REGENERATION TIME OF THE CROSS-COUPLED SENSE LATCH

Conventions. Two identical CMOS inverters are connected in a ring. Inverter 1 drives node 1 and has its gates on node 2; inverter 2 drives node 2 and has its gates on node 1. The node voltages are v₁ and v₂, and the signal is ΔV = v₁ − v₂. Each node carries a capacitance C to fixed potentials, and there is no capacitance between the nodes. The latch is switched on at t = 0 without disturbing v₁ and v₂. All transconductances and conductances are positive numbers.

PROBLEM 1. The two modes

At the balanced point both nodes sit at the voltage for which an inverter's output equals its input. There the n-channel and p-channel transistors have transconductances g_n and g_p, and their output conductances add up to g_ds. Write the linear node equations, separate them into modes and find the time constants.

Solution 1

Let u₁ and u₂ be the departures of the node voltages from the balanced point. A rise u₂ at the gates of inverter 1 increases the n-channel current out of node 1 by g_n u₂ and reduces the p-channel current into it by g_p u₂. A rise u₁ of the node itself draws a further current g_ds u₁ out of it. Charge conservation gives

C du₁/dt = −(g_n + g_p) u₂ − g_ds u₁
C du₂/dt = −(g_n + g_p) u₁ − g_ds u₂

Subtracting the second line from the first, with ΔV = u₁ − u₂:

C dΔV/dt = (g_n + g_p − g_ds) ΔV

Adding the lines and halving, with the mean departure s = (u₁ + u₂)/2:

C ds/dt = −(g_n + g_p + g_ds) s

The modes are therefore independent:

ΔV(t) = ΔV₀ exp(t/τ),  τ = C/(g_n + g_p − g_ds)
s(t) = s₀ exp(−t/τ_c),  τ_c = C/(g_n + g_p + g_ds)

The difference grows if g_n + g_p > g_ds, which is the condition for regeneration and is assumed from here on. The mean then decays with a time constant τ_c < τ. Output conductance slows the regeneration because it opposes the transconductances in the difference mode.

PROBLEM 2. How far the linear law reaches

Take a model in which both transistor types have the same gain factor β and the same threshold magnitude V_T. In saturation each carries the current (β/2)(gate overdrive)² plus g_o times its drain-source voltage. The supply is V_DD. Find g_n, g_p and g_ds, and the range of ΔV in which the equations of Problem 1 hold without linearisation.

Solution 2

The net current into node 1 is the p-channel current minus the n-channel current:

C dv₁/dt = (β/2)[(V_DD − v₂ − V_T)² − (v₂ − V_T)²] + g_o(V_DD − v₁) − g_o v₁

The difference of squares factors into (V_DD − 2v₂)(V_DD − 2V_T). Hence

C dv₁/dt = −β(V_DD − 2V_T)(v₂ − V_DD/2) − 2g_o(v₁ − V_DD/2)

The quadratic terms have cancelled. The balanced point is V_DD/2, and comparison with Problem 1 gives

g_n = g_p = β(V_DD/2 − V_T),  g_ds = 2g_o

The law holds as long as all four transistors conduct and are saturated.

Saturation at node 1 requires v₁ ≥ v₂ − V_T for the n-channel device and v₁ ≤ v₂ + V_T for the p-channel device. Node 2 gives the same pair of conditions. Together they read |ΔV| ≤ V_T.

Conduction requires each gate voltage to lie between V_T and V_DD − V_T. If the mean starts at V_DD/2 it stays there, since s₀ = 0, and the gates are at V_DD/2 ± ΔV/2. This gives |ΔV| ≤ V_DD − 2V_T.

Within the smaller of these two limits the growth is exponential at finite amplitude, not merely for infinitesimal signals.

PROBLEM 3. Threshold mismatch becomes an offset

In the model of Problem 2 the n-channel transistor at node 1 now has the threshold V_T − δ/2 and the one at node 2 has V_T + δ/2, with δ > 0. The mean starts at V_DD/2. Find the equation for ΔV to first order in δ, and bound the shift of the mean.

Solution 3

The n-channel overdrives are v₂ − V_T + δ/2 at node 1 and v₁ − V_T − δ/2 at node 2. Squaring them and subtracting the two node equations cancels the terms in δ². What remains is

C dΔV/dt = (g_n + g_p − g_ds) ΔV − βδ(V_DD/2 + s − V_T)

where s is the departure of the mean from V_DD/2. Half the sum of the node equations gives

C ds/dt = −(g_n + g_p + g_ds) s + βδ ΔV/4 − βδ²/8

Since s starts at zero and every driving term contains δ, s is itself of first order in δ. In the equation for ΔV it is multiplied by δ once more, so it drops out at first order. With β(V_DD/2 − V_T) = g_n,

τ dΔV/dt = ΔV − V_os,  V_os = g_n δ/(g_n + g_p − g_ds)

The sign agrees with the circuit: the transistor with the lower threshold pulls node 1 down harder, so a positive difference V_os is needed to hold the latch in balance.

While |ΔV| ≤ V_out, the driving term of the mean has a magnitude of at most βδV_out/4 + βδ²/8. A decaying mode that starts at zero cannot exceed the largest drive divided by its conductance, so

|s| ≤ s_max = (βδV_out/4 + βδ²/8)/(g_n + g_p + g_ds)

The limits of Problem 2 tighten accordingly. Saturation is ensured by |ΔV| ≤ V_T − δ/2, and conduction by |ΔV|/2 + s_max ≤ V_DD/2 − V_T − δ/2.

PROBLEM 4. The sensing time

Solve the equation of Problem 3 for a starting difference ΔV₀. Find the time at which the output reaches +V_out or −V_out, where V_out exceeds both |ΔV₀| and |V_os|. How does the time change if the distance of ΔV₀ from V_os is halved, and how does it respond to the offset?

Solution 4

Put y = ΔV − V_os. Since V_os is constant, τ dy/dt = y, and y = y₀ exp(t/τ). Therefore

ΔV(t) = V_os + (ΔV₀ − V_os) exp(t/τ)

It is the distance from V_os that grows exponentially. At t = 0 the formula returns ΔV₀, as it must.

For ΔV₀ > V_os the difference rises. Setting ΔV = +V_out gives

t₊ = τ ln[(V_out − V_os)/(ΔV₀ − V_os)]

For ΔV₀ < V_os it falls. Setting ΔV = −V_out gives

t₋ = τ ln[(V_out + V_os)/(V_os − ΔV₀)]

The offset enters the numerator as well as the denominator, because both the start and the target are measured from the point of balance.

Halving |ΔV₀ − V_os| doubles the argument of the logarithm and adds τ ln 2. As ΔV₀ approaches V_os the time grows without bound.

For a rising output, differentiation with respect to the offset gives

∂t₊/∂V_os = τ[1/(ΔV₀ − V_os) − 1/(V_out − V_os)]

This is positive because ΔV₀ < V_out. An offset that opposes the signal thus lengthens the sensing time.

PROBLEM 5. The unresolved fraction

Call a decision unresolved at time t if |ΔV| has not yet reached V_out. Let ΔV₀ be uniformly distributed between −A and +A, with 0 < V_os < A < V_out. Find the unresolved fraction and the time from which the formula holds. Generalise to a smooth distribution, and find the fraction that is finally resolved to the wrong side.

Solution 5

An unresolved start must satisfy −V_out < V_os + (ΔV₀ − V_os) exp(t/τ) < V_out. Solving for ΔV₀ gives the interval

V_os − (V_out + V_os) exp(−t/τ) < ΔV₀ < V_os + (V_out − V_os) exp(−t/τ)

Its width is 2V_out exp(−t/τ), in which the offset has cancelled. Once the interval lies inside the range from −A to +A, division by the width of that range gives

P(t) = (V_out/A) exp(−t/τ)

The upper edge lies inside when t ≥ τ ln[(V_out − V_os)/(A − V_os)], and the lower edge when t ≥ τ ln[(V_out + V_os)/(A + V_os)]. For V_os > 0 and A < V_out the first time is the later one, so the formula holds from

t_A = τ ln[(V_out − V_os)/(A − V_os)]

For a probability density p(ΔV₀) that is continuous and nonzero at V_os, the interval shrinks onto V_os as t grows. The leading term is then

P(t) → 2V_out p(V_os) exp(−t/τ)

The fraction again falls as exp(−t/τ), and the density at the point of balance sets the prefactor.

A start with 0 < ΔV₀ < V_os is positive, yet it moves downward and ends at −V_out. For the uniform distribution the fraction of such wrong decisions tends to

P_wrong = (V_os/A)/2

Waiting longer reduces the unresolved fraction, but it does not remove these errors.

PROBLEM 6. An isolated SRAM latch amplifier

An SRAM sense amplifier has internal nodes of 3 fF each. Isolation switches disconnect the bit lines before the latch is turned on, so this is the whole of C. The model of Problems 2 and 3 is used with these assumed parameters: V_DD = 1 V, V_T = 0.3 V, β = 250 µA/V², g_o = 5 µA/V per transistor and a threshold difference δ = 20 mV. The nodes start with their mean at V_DD/2. The required output is V_out = 250 mV.

(a) Find τ and V_os, and check the range of the model.
(b) Find the sensing times for ΔV₀ = +50 mV and −50 mV.
(c) For starts spread uniformly over an assumed range of ±100 mV, find the unresolved fraction after 500 ps, the time needed to lower it to 10⁻⁹, and the fraction of wrong decisions.
(d) Repeat τ and the positive sensing time with an assumed bit-line capacitance of 30 fF left on each node through ideal switches.

Solution 6

(a) Problem 2 gives

g_n = g_p = β(V_DD/2 − V_T) = 50.0 µA/V
g_ds = 2g_o = 10.0 µA/V

The net regenerating conductance is g_n + g_p − g_ds = 90.0 µA/V, which is positive. Hence

τ = C/(g_n + g_p − g_ds) = 33.3 ps
V_os = g_n δ/(g_n + g_p − g_ds) = 11.1 mV

For the range, V_T − δ/2 = 290 mV exceeds V_out, so the transistors remain saturated. The bound on the mean is s_max = 2.95 mV. Then V_out/2 + s_max = 128 mV is below V_DD/2 − V_T − δ/2 = 190 mV, so they also remain conducting. The term dropped at first order changes the offset drive g_n δ by at most the fraction s_max/(V_DD/2 − V_T) = 1.5 %.

(b) The positive signal exceeds V_os, so the output rises:

t₊ = τ ln[(V_out − V_os)/(ΔV₀ − V_os)] = 60.5 ps

The negative signal lies below V_os, so the output falls:

t₋ = τ ln[(V_out + V_os)/(V_os − ΔV₀)] = 48.4 ps

The offset opposes the positive signal and assists the negative one, and the slower of the two sets the sensing time. Halving the distance between signal and offset would add τ ln 2 = 23.1 ps to either.

(c) The formula for the unresolved fraction holds from t_A = 33.0 ps, which is earlier than 500 ps. At that later time

P = (V_out/A) exp(−t/τ) = 7.65 × 10⁻⁷

Solving the same formula for the time at which P = 10⁻⁹ gives

t = τ ln[V_out/(A P)] = 721 ps

The fraction of wrong decisions tends to (V_os/A)/2 = 5.56 %. This exceeds the unresolved fraction at 500 ps, so in this model the offset is then the larger source of failure.

Which starting differences are still unresolved at time t? They lie between the two curves, drawn for the isolated latch with τ = 33.3 ps, V_os = 11.1 mV and V_out = 250 mV held fixed. The interval closes onto V_os and not onto zero, so the positive starts below V_os are resolved to the wrong side.

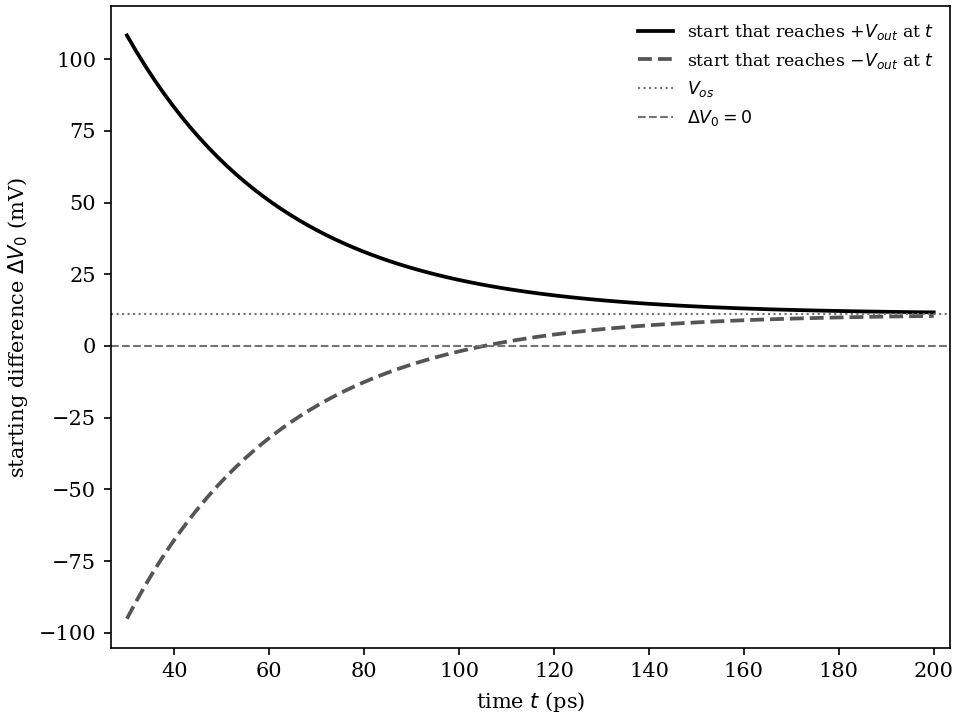

(d) With the bit lines attached through ideal switches, each node carries C + C_B = 33.0 fF. The conductances and V_os are unchanged, so every time is multiplied by (C + C_B)/C = 11.0:

τ = 367 ps,  t₊ = 666 ps

The positive signal is now still unresolved after 500 ps, whereas the isolated latch has resolved it by then.

Result. The regeneration law of the latch is

ΔV(t) = V_os + (ΔV₀ − V_os) exp(t/τ),  τ = C/(g_n + g_p − g_ds)

For the isolated model latch it gives a time constant of 33.3 ps and a sensing time of 60.5 ps for the opposed 50 mV signal.